SHIFT AND WIDTH CHANGE OF A BURIED-LAYER DEPRESSION DURING EPITAXY

An epitaxial layer grows over a shallow depression that marks an antimony buried layer. The task is to find how far the depression moves sideways, and how much wider or narrower it becomes, per unit of deposited thickness. At each stop marked PREDICT, write down your own next line before reading on.

1. PREMISES AND CONVENTIONS

The x axis lies along the mean wafer surface, across the depression. The z axis is normal to the mean surface, and "vertical" means along z. The surface is z = h(x,t), and nothing varies along the third direction. The slope is p = ∂h/∂x.

(a) The vertical growth rate at fixed x depends on the local slope alone: ∂h/∂t = V(p). The antimony-doped floor therefore grows at the same rate as the flat surface outside.

(b) At t = 0 the outer surface is at z = 0 and the flat floor at z = −d. The left wall descends with slope −s from x = A, and the right wall rises with slope +s to x = B, where s > 0.

(c) A straight part of each wall survives throughout growth. Section 5 derives a condition that secures this.

An upper edge is defined as the point where the straight line carrying a wall meets the line carrying the outer surface. This definition still works if the actual corner becomes rounded. The width is the distance between the two upper edges, and the centre is their midpoint. The deposited thickness is H = V(0)t.

2. MOVING THE TWO EDGES

On the straight part of the left wall the slope stays −s, so its height at each fixed x rises at the rate V(−s). The three lines needed are

outer surface: z = V(0)t
left wall: z = −s(x − A) + V(−s)t
right wall: z = s(x − B) + V(s)t

PREDICT: if the left wall rises more slowly than the outer surface, does the left edge move left or right?

Equate the first two lines:

V(0)t = −s(x_L − A) + V(−s)t
x_L = A + [V(−s) − V(0)]t/s

A slower left wall makes the bracket negative, so the edge moves left, out of the depression. For the right edge,

V(0)t = s(x_R − B) + V(s)t
x_R = B + [V(0) − V(s)]t/s

The floor line is z = −d + V(0)t. Its intersection with the left wall starts at A + d/s and moves by the same amount as x_L, because −d adds a constant offset. The same holds on the right. The depth d is thus preserved, and the floor width changes by as much as the upper width.

3. THE RESULT

PREDICT: which combination of x_L and x_R retains the difference V(s) − V(−s), and which retains the sum?

Subtract the edge positions to get the change of width ΔW:

ΔW = (x_R − x_L) − (B − A) = −{[V(s) − V(0)] + [V(−s) − V(0)]}t/s

Average them to get the centre shift ΔC:

ΔC = (x_L + x_R)/2 − (A + B)/2 = −½[V(s) − V(−s)]t/s

Dividing both by H = V(0)t gives

ΔW/H = −{[V(s) − V(0)] + [V(−s) − V(0)]}/(s V(0))
ΔC/H = −½[V(s) − V(−s)]/(s V(0))

A positive ΔW means widening, and a positive ΔC means a shift toward +x. The even part of V changes the width, and the odd part moves the centre.

Check with isotropic growth. Let every surface element advance along its own normal at the same rate v. A vertical line crosses the added layer obliquely, so V(p) = v√(1 + p²). This is even in p, so ΔC = 0. With s = tan φ,

ΔW/H = −2(1/cos φ − 1)/tan φ = −2 tan(φ/2)

The depression narrows symmetrically.

4. GROWTH LAW FOR MISCUT Si(111)

The formulas need a function V(p). Here it comes from a step-flow model. Let the mean surface rise toward +x at the angle θ₀ from the (111) terraces. A surface element of slope p = tan φ then makes the angle θ = θ₀ + φ with the terraces, where φ carries the sign of p. Write q = tan θ₀ and m = tan θ. The tangent addition rule gives

m = (p + q)/(1 − pq)

The model premises are straight parallel steps of height b, locally equal terraces of width λ = b/m with m > 0, and a steady adatom density on each terrace. Let n be the adatom density in excess of its value at the steps, so that n = 0 at y = ±λ/2. With net supply J per area, diffusivity D and desorption time τ,

D n″ − n/τ + J = 0

Set ℓ = √(Dτ). The solution satisfying both boundary conditions is

n = Jτ[1 − cosh(y/ℓ)/cosh(λ/(2ℓ))]

PREDICT: how many atoms per unit time and step length reach the steps?

They equal the supply minus the desorption:

Jλ − ∫(n/τ)dy = 2ℓJ tanh(λ/(2ℓ))

Divide by λ and multiply by the volume per atom. The growth rate measured along the terrace normal, at a fixed position on the terrace plane, is

G = G∞ tanh(η)/η, with η = λ/(2ℓ) = m₁/m and m₁ = b/(2ℓ)

Here G∞ is J times the atomic volume. The number m₁ is the slope at which half the terrace width equals ℓ.

Now change axes. The rate along the local surface normal is G cos θ. The rate along z is this divided by cos φ:

V(p) = G cos(θ₀ + φ)/cos φ = G(cos θ₀ − p sin θ₀) = G cos θ₀ (1 − pq)

Check with constant G. Then [V(s) + V(−s)]/2 = V(0), so ΔW = 0, and ΔC/H = tan θ₀. The whole profile moves along the terrace normal, which leans toward +x by θ₀ from the z axis.

PREDICT: does the step-flow law widen or narrow the depression?

The answer is set by the curvature of V. Differentiating G with respect to m gives

dG/dm = (G∞/m₁)[tanh η − η/cosh²η]
d²G/dm² = −2(tanh η)G∞m₁/(m³cosh²η)

Since dm/dp = (1 + q²)/(1 − pq)²,

V′(p) = cos θ₀ [−qG + (1 + q²)(dG/dm)/(1 − pq)]

In the next derivative the two terms containing dG/dm cancel:

V″(p) = cos θ₀ (1 + q²)²(d²G/dm²)/(1 − pq)³

This is negative when p + q > 0 and pq < 1. For s < q < 1 these conditions hold at every slope from −s to s. V is then strictly concave there, so [V(s) + V(−s)]/2 < V(0) and the depression widens.

5. WHEN DO STRAIGHT WALL PARTS SURVIVE?

Differentiate ∂h/∂t = V(p) with respect to x:

∂p/∂t = V′(p) ∂p/∂x

A given slope p therefore travels at dx/dt = −V′(p). Assume that each initial corner develops into intermediate slopes, into kinks between such slopes, or into both.

PREDICT: how fast does a kink between slopes p₁ and p₂ travel?

The height must stay continuous at the kink. If its speed is u, the rates of change of height following it from either side agree:

V(p₁) + u p₁ = V(p₂) + u p₂
u = −[V(p₂) − V(p₁)]/(p₂ − p₁)

By the mean value theorem this equals −V′ at some slope between p₁ and p₂. All corner disturbances thus have speeds of the form −V′(p) with p between −s and s. Because V′ decreases with p, these speeds differ by at most V′(−s) − V′(s).

The two corners of a wall start a distance w = d/s apart. Their disturbances cannot have met if

[V′(−s) − V′(s)]H/V(0) < w

Between them the original straight wall remains. If the initial floor is wider than w, the same inequality also keeps the disturbances from opposite walls apart. This secures premise (c).

6. NUMERICAL ILLUSTRATION

Take an antimony buried-layer window of depth d = 200 nm on Si(111) with a miscut of 3°, and deposit H = 1000 nm. The miscut direction lies along x, as in Section 4. The model uses three assumed parameters: a horizontal wall run w = 10000 nm, an initial upper width B − A = 60000 nm, and a crossover slope m₁ = 0.02.

The wall slope is s = d/w = 0.0200, and q = tan θ₀ = 0.05241. Since s < q < 1, the growth law applies to both walls.

PREDICT: which wall grows more slowly?

The left wall is tilted back toward (111), so it has fewer steps per length. The vertical rates in the model are

left wall: V(−s)/G∞ = 0.8893
flat surface: V(0)/G∞ = 0.9528
right wall: V(s)/G∞ = 0.9730

First check the walls. The disturbances from the two corners of one wall can approach each other by at most 5530 nm, which is less than w. The initial floor width, 40000 nm, exceeds w. Straight parts of both walls therefore survive.

The edge formulas then give

left edge displacement: −3330 nm
right edge displacement: −1060 nm

Both edges move toward −x, and the left edge moves farther. The final results are

centre shift: ΔC = −2200 nm, or −2.20 per unit thickness
width change: ΔW = 2270 nm, or 2.27 per unit thickness

For these assumed parameters, the depression shifts toward −x, the direction in which the mean surface descends relative to the (111) terraces, and it becomes wider while its depth stays 200 nm.

The plot below shows both results per unit thickness against the miscut θ₀, with the wall slope s = 0.0200 and the crossover slope m₁ = 0.02 held fixed. The widening fades as the miscut grows, but the centre shift passes through zero and turns toward +x, the direction found for constant G.

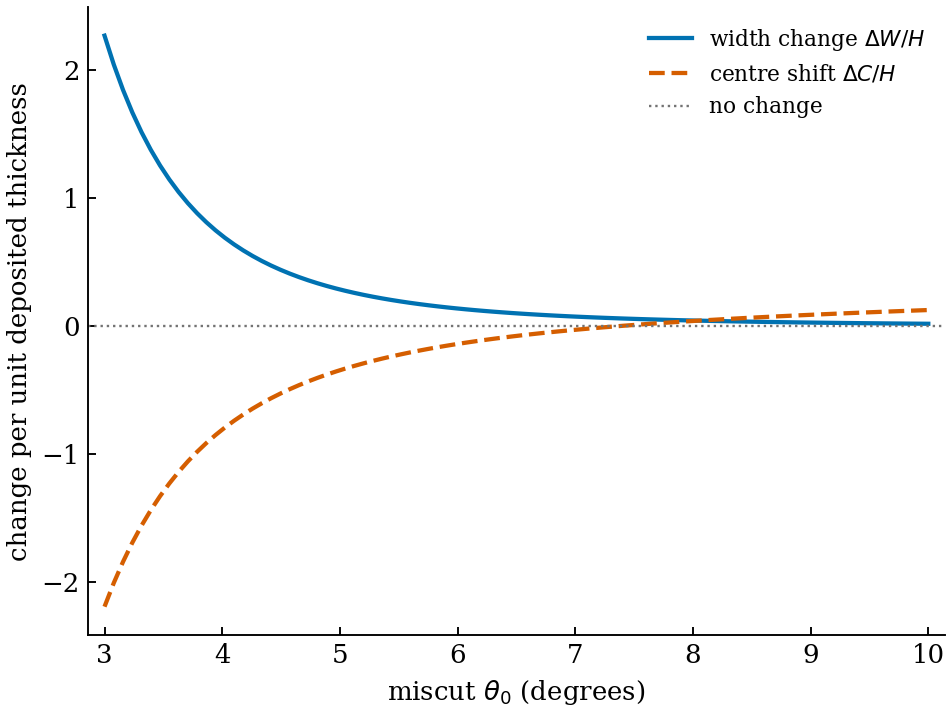

